\section{The ring radius that levels center and edge}

A wafer resting on a concentric ring sags at its center if the ring is wide and at its edge if the ring is narrow. Between these cases lies one ring radius for which center and edge have equal height. Two derivations of that radius follow, one from the balance of forces and moments, one from virtual work.

The wafer is a flat, isotropic, linearly elastic disc of radius $R$ and uniform thickness $h$, with Young's modulus $E$, Poisson's ratio $\nu$ and density $\rho$. It lies horizontally on a rigid, frictionless ring of radius $b<R$. Gravity acts as a uniform downward load per area $q=\rho g h$. The deflection $w(r)$ is positive downward and is measured from the ring, so $w(b)=0$. Thin-plate theory for small deflections is used, with bending stiffness
\begin{equation}
D=\frac{Eh^3}{12(1-\nu^2)},\qquad -1<\nu\le \tfrac12 .
\end{equation}
Load, ring and disc are symmetric about the axis, and so is $w$. Primes on $w$, $u$ and $v$ denote derivatives with respect to $r$.

With $x=b^2/R^2$, the result to be proved is
\begin{equation}
\frac{5+\nu}{4}=(3+\nu)(1-x)+(1+\nu)\,x\ln x .
\label{eq:result}
\end{equation}

\section{First derivation: forces and moments}

\subsection{The equation for the slope}

Let $V(r)$ be the net downward load inside radius $r$, divided by the circumference $2\pi r$. Inside the ring this load is $q\pi r^2$. Outside the ring the upward reaction also counts, and vertical equilibrium of the whole wafer fixes it at $q\pi R^2$. Hence
\begin{equation}
V(r)=\begin{cases}
\dfrac{qr}{2}, & r<b,\\
\dfrac{qr}{2}-\dfrac{qR^2}{2r}, & r>b .
\end{cases}
\end{equation}
Since $V(R)=0$, the edge is free of shear force.

Bending moments per length are taken positive when they stretch the lower face:
\begin{equation}
M_r=-D\left(w''+\frac{\nu}{r}w'\right),\qquad
M_\theta=-D\left(\frac{w'}{r}+\nu w''\right).
\end{equation}
Moment balance of a small plate element reads $(rM_r)'-M_\theta=-rV$. After insertion of the moments the terms with $\nu$ cancel, and
\begin{equation}
D\,\frac{d}{dr}\left[\frac1r\frac{d}{dr}\bigl(r w'\bigr)\right]=V(r).
\end{equation}

Now set $s=r/R$, $\beta=b/R$ and $w=(qR^4/D)\,W(s)$, and write $\theta=dW/ds$ for the scaled slope. The equation becomes
\begin{equation}
\frac{d}{ds}\left[\frac1s\frac{d}{ds}(s\theta)\right]=
\begin{cases}
\dfrac{s}{2}, & s<\beta,\\
\dfrac{s}{2}-\dfrac{1}{2s}, & s>\beta .
\end{cases}
\end{equation}

\subsection{Integration across the ring}

The ring exerts a vertical force but no moment, so the slope and $M_r$ are continuous at $s=\beta$. The bracket is then continuous as well. One integration gives
\begin{equation}
\frac1s\frac{d}{ds}(s\theta)=\frac{s^2}{4}+2c
-\begin{cases}0,& s<\beta,\\ \tfrac12\ln(s/\beta),& s>\beta,\end{cases}
\end{equation}
with one constant $c$ for both regions. For the second integration, the logarithm requires
\begin{equation}
\int_\beta^s t\ln\frac{t}{\beta}\,dt=\frac{s^2}{2}\ln\frac{s}{\beta}-\frac{s^2-\beta^2}{4}.
\end{equation}
The slope is zero at the center by symmetry, so no term in $1/s$ is added inside the ring. The result is
\begin{align}
\theta_{\rm in}&=\frac{s^3}{16}+cs,\\
\theta_{\rm out}&=\frac{s^3}{16}+cs-\frac{s}{4}\ln\frac{s}{\beta}+\frac{s^2-\beta^2}{8s}.
\end{align}

\subsection{The free edge}

The edge carries no bending moment, so $d\theta/ds+\nu\theta=0$ at $s=1$. With $\beta^2=x$ and $\ln\beta=\tfrac12\ln x$, the two terms are
\begin{align}
\left.\frac{d\theta}{ds}\right|_{1}&=\frac{3}{16}+c+\frac{\ln x}{8}-\frac{1-x}{8},\\
\theta(1)&=\frac1{16}+c+\frac{\ln x}{8}+\frac{1-x}{8}.
\end{align}
The edge condition therefore gives
\begin{equation}
c=\frac{-(3+\nu)+2(1-\nu)(1-x)}{16(1+\nu)}-\frac{\ln x}{8}.
\label{eq:c}
\end{equation}

\subsection{The height difference}

The scaled height difference is the integral of the slope from center to edge:
\begin{align}
W(1)-W(0)&=\int_0^\beta\theta_{\rm in}\,ds+\int_\beta^1\theta_{\rm out}\,ds\nonumber\\
&=\frac1{64}+\frac c2+\frac{(1+x)\ln x}{16}+\frac{1-x}{8}.
\end{align}
Insertion of $c$ removes the term $\ln x/16$ and leaves $x\ln x/16$. The terms in $1-x$ combine with the factor $(1-\nu)+2(1+\nu)=3+\nu$. The constants combine to $(1+\nu)/4-(3+\nu)/2=-(5+\nu)/4$, after multiplication by $16(1+\nu)$. Thus
\begin{equation}
w(R)-w(0)=\frac{qR^4}{16(1+\nu)D}\,F(x),
\label{eq:diff}
\end{equation}
\begin{equation}
F(x)=(3+\nu)(1-x)+(1+\nu)x\ln x-\frac{5+\nu}{4}.
\end{equation}
Center and edge are level when $F(x)=0$, which is Eq.~(\ref{eq:result}).

\section{Second derivation: virtual work}

This route finds the height difference without solving for $w$ and without the ring reaction. It starts from the bending energy $\tfrac12a(w,w)$, where
\begin{equation}
a(w,v)=2\pi D\int_0^R\left[w''v''+\frac{w'v'}{r^2}+\frac{\nu}{r}(w''v'+w'v'')\right]r\,dr .
\end{equation}
The form is symmetric, $a(w,v)=a(v,w)$, and a constant added to either function does not change it.

\subsection{Equilibrium as a statement about energy}

The potential energy is the bending energy minus the work of the load. In equilibrium it is stationary under every symmetric virtual displacement $v$ of finite energy that leaves the ring contact in place:
\begin{equation}
a(w,v)=2\pi q\int_0^R v\,r\,dr\qquad\text{for } v(b)=0 .
\label{eq:vw}
\end{equation}
The aim is to choose $v$ so that the left side becomes $w(0)-w(R)$.

\subsection{A function that reads out the height difference}

Take a function $u(r)$ and integrate the terms with $v''$ in $a(u,v)$ by parts:
\begin{align}
a(u,v)={}&2\pi D\bigl[(ru''+\nu u')v'\bigr]_0^R\nonumber\\
&-2\pi D\int_0^R\left(ru'''+u''-\frac{u'}{r}\right)v'\,dr .
\end{align}
Suppose that $u$ satisfies
\begin{equation}
ru'''+u''-\frac{u'}{r}=\frac{1}{2\pi D},\qquad Ru''(R)+\nu u'(R)=0 ,
\label{eq:u}
\end{equation}
and that the boundary term at the center vanishes. Then
\begin{equation}
a(u,v)=-\int_0^R v'\,dr=v(0)-v(R).
\label{eq:read}
\end{equation}

To solve Eq.~(\ref{eq:u}), try $u'=k\,r\ln(r/R)$. The left side becomes $2k$, so $k=1/(4\pi D)$. The homogeneous equation for $u'$ has the solutions $r$ and $1/r$. The second has infinite bending energy at the center and is dropped. The edge condition applied to $u'=k\,r\ln(r/R)+Cr$ gives $k+C+\nu C=0$, hence
\begin{equation}
u'=\frac{r}{4\pi D}\left[\ln\frac rR-\frac1{1+\nu}\right].
\end{equation}
With $y=r^2/R^2$ and the free constant set to zero, integration yields
\begin{equation}
u=\frac{R^2}{16\pi D}\,G(y),\qquad
G(y)=y\ln y-\frac{3+\nu}{1+\nu}\,y .
\end{equation}

The boundary term at the center does vanish. Finite energy of $v$ makes $v'^2/r+rv''^2$ integrable. Since $|(v'^2)'|\le v'^2/r+rv''^2$, the quantity $v'^2$ has a limit at $r=0$. A nonzero limit would make the integral of $v'^2/r$ diverge, so $v'\to0$. The factor $ru''+\nu u'$ also tends to zero, because it consists of terms in $r\ln(r/R)$ and $r$.

\subsection{The level condition as a mean value}

Choose the virtual displacement $v=u-u(b)$. It vanishes on the ring and has finite energy, so Eq.~(\ref{eq:vw}) applies. By symmetry of $a$ and by Eq.~(\ref{eq:read}) with $w$ in the place of $v$, the left side is
\begin{equation}
a(w,u-u(b))=a(u,w)=w(0)-w(R).
\end{equation}
The right side is the load times the area integral of $u-u(b)$. Because $2r\,dr=R^2\,dy$, the area mean of $u$ is the plain mean over $y$ from 0 to 1. Therefore
\begin{equation}
w(0)-w(R)=\frac{qR^4}{16D}\left[\int_0^1G(y)\,dy-G(x)\right].
\label{eq:mean}
\end{equation}
The ring levels center and edge when it sits where $G$ equals its own mean. That mean is
\begin{equation}
\int_0^1G\,dy=-\frac14-\frac{3+\nu}{2(1+\nu)}=-\frac{7+3\nu}{4(1+\nu)} .
\end{equation}
Set $G(x)$ equal to this value, multiply by $1+\nu$ and add $3+\nu$ on both sides:
\begin{equation}
(3+\nu)(1-x)+(1+\nu)x\ln x=(3+\nu)-\frac{7+3\nu}{4}=\frac{5+\nu}{4}.
\end{equation}
This is Eq.~(\ref{eq:result}) again. Equation~(\ref{eq:mean}) also reproduces the full height difference of Eq.~(\ref{eq:diff}), including its prefactor.

\section{Using the result}

\subsection{One root, set by Poisson's ratio}

At the ends of the interval, $F(0^+)=(7+3\nu)/4>0$ and $F(1)=-(5+\nu)/4<0$. Between them
\begin{equation}
F'(x)=-2+(1+\nu)\ln x<0 ,
\end{equation}
so there is exactly one root. A ring narrower than the level radius gives $F>0$, and the edge lies below the center. A wider ring gives the opposite order. Load and stiffness enter Eq.~(\ref{eq:diff}) as a prefactor, so thickness, density and Young's modulus do not affect the ratio $b/R$.

For four assumed Poisson's ratios the roots are as follows.

\begin{center}
\begin{tabular}{ccc}
$\nu$ & $x=b^2/R^2$ & $b/R$\\ \hline
0.1 & 0.4621 & 0.6798\\
0.17 & 0.4605 & 0.6786\\
0.28 & 0.4580 & 0.6768\\
0.4 & 0.4554 & 0.6749
\end{tabular}
\end{center}

From the first row to the last, the level radius shrinks by less than one percent.

\subsection{A model wafer}

Consider a model wafer with a diameter of 200~mm and a thickness of 0.7~mm. Its assumed parameters are $E=70$~GPa, $\nu=0.17$ and $\rho=2200$~kg/m$^3$, and $g=9.81$~m/s$^2$. The numbers below belong to this model. The load is $q=15.1$~Pa, the stiffness is $D=2.06$~N\,m, and the deflection scale is $qR^4/D=733$~$\mu$m. The level ring has the radius
\begin{equation}
b=67.9\ \text{mm}.
\end{equation}

Equal heights at center and edge do not make the wafer flat. Equation~(\ref{eq:c}) gives $c=-0.0246$ here. Inside the ring, $\theta_{\rm in}=s(s^2/16+c)$ changes sign at $s^2=-16c$, which corresponds to $r=62.7$~mm. The wafer rises from the center to this radius and then descends toward the ring.

Outside the ring the wafer keeps descending. To see this, write $y=s^2$ and differentiate:
\begin{equation}
\frac{d}{dy}\left(\frac{\theta_{\rm out}}{s}\right)=\frac{y^2-2y+2x}{16y^2}.
\end{equation}
The numerator decreases for $y<1$. It is $x^2>0$ at the ring and $2x-1<0$ at the edge, since $x<1/2$ here. So $\theta_{\rm out}/s$ first grows and then falls, and its smallest value lies at an end of the interval. Both end values are positive for the model wafer: $x/16+c=0.00422$ at the ring and $\theta(1)=0.00845$ at the edge.

Center and edge are thus the lowest places, and the highest circle lies inside the ring. The total height range is
\begin{equation}
w(0)-w_{\min}=4c^2\,\frac{qR^4}{D}=1.77\ \mu\text{m},
\end{equation}
which is less than a hundredth of the thickness. The center lies 1.72~$\mu$m below the ring.

\subsection{Tolerance of the ring radius}

The derivative of Eq.~(\ref{eq:diff}) at the level radius, with $dx=2b\,db/R^2$, is
\begin{equation}
\frac{d}{db}\bigl[w(R)-w(0)\bigr]=-\frac{qR^2b}{8(1+\nu)D}\,\bigl[2-(1+\nu)\ln x\bigr].
\end{equation}
To first order, a ring that is 1~mm too large in radius leaves the center 1.55~$\mu$m lower than the edge.

The plot below shows the height $-w(r)$ of the model wafer above its ring, for the level radius $b=67.9$~mm and for rings 1~mm smaller and larger in radius, with all other parameters unchanged. On the level ring, center and edge have equal height, and the highest circle lies inside the ring. The smaller ring leaves the edge lower than the center, and the larger ring does the opposite.

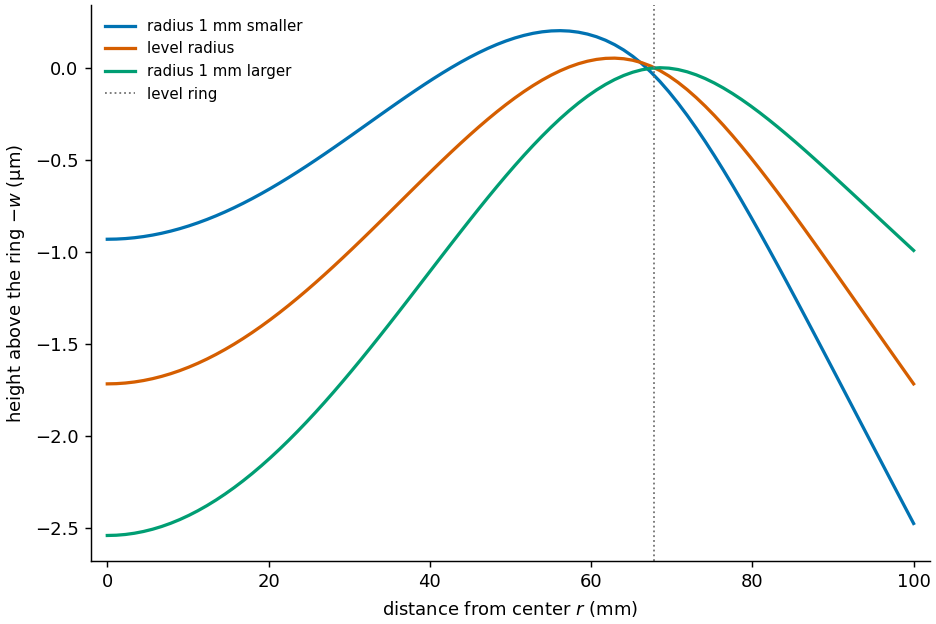

\section{What each route assumes}

Both routes share these premises:
\begin{itemize}
\item The wafer is initially flat, free of film stress, uniform in thickness and isotropic.
\item Deflections are small, so that bending is linear and stretching of the mid-plane is left out. Shear deformation is left out too.
\item The ring is rigid, level and concentric. It touches the wafer along a full circle and exerts no friction and no moment.
\item Gravity is the sole load besides the ring reaction.
\end{itemize}

The first route assumes the local balance of forces and moments. It needs the reaction of the ring, continuity of slope and radial moment across the ring, zero slope at the center, and zero moment at the edge. It delivers the complete shape, from which the height range was obtained. It also shows that the reaction per length, $qR^2/(2b)$, points upward, so a ring that can push but not pull suffices.

The second route assumes the bending energy and the principle of virtual work, with the ring treated as the constraint $w(b)=0$. It needs symmetry of the energy form and finite energy of the functions used. Force balance at the ring and the moment condition on $w$ at the edge are not imposed separately, since they are contained in the stationarity of the energy. The edge condition in Eq.~(\ref{eq:u}) belongs to the auxiliary function $u$. This route delivers the height difference between center and edge for every ring radius, but not the shape between them.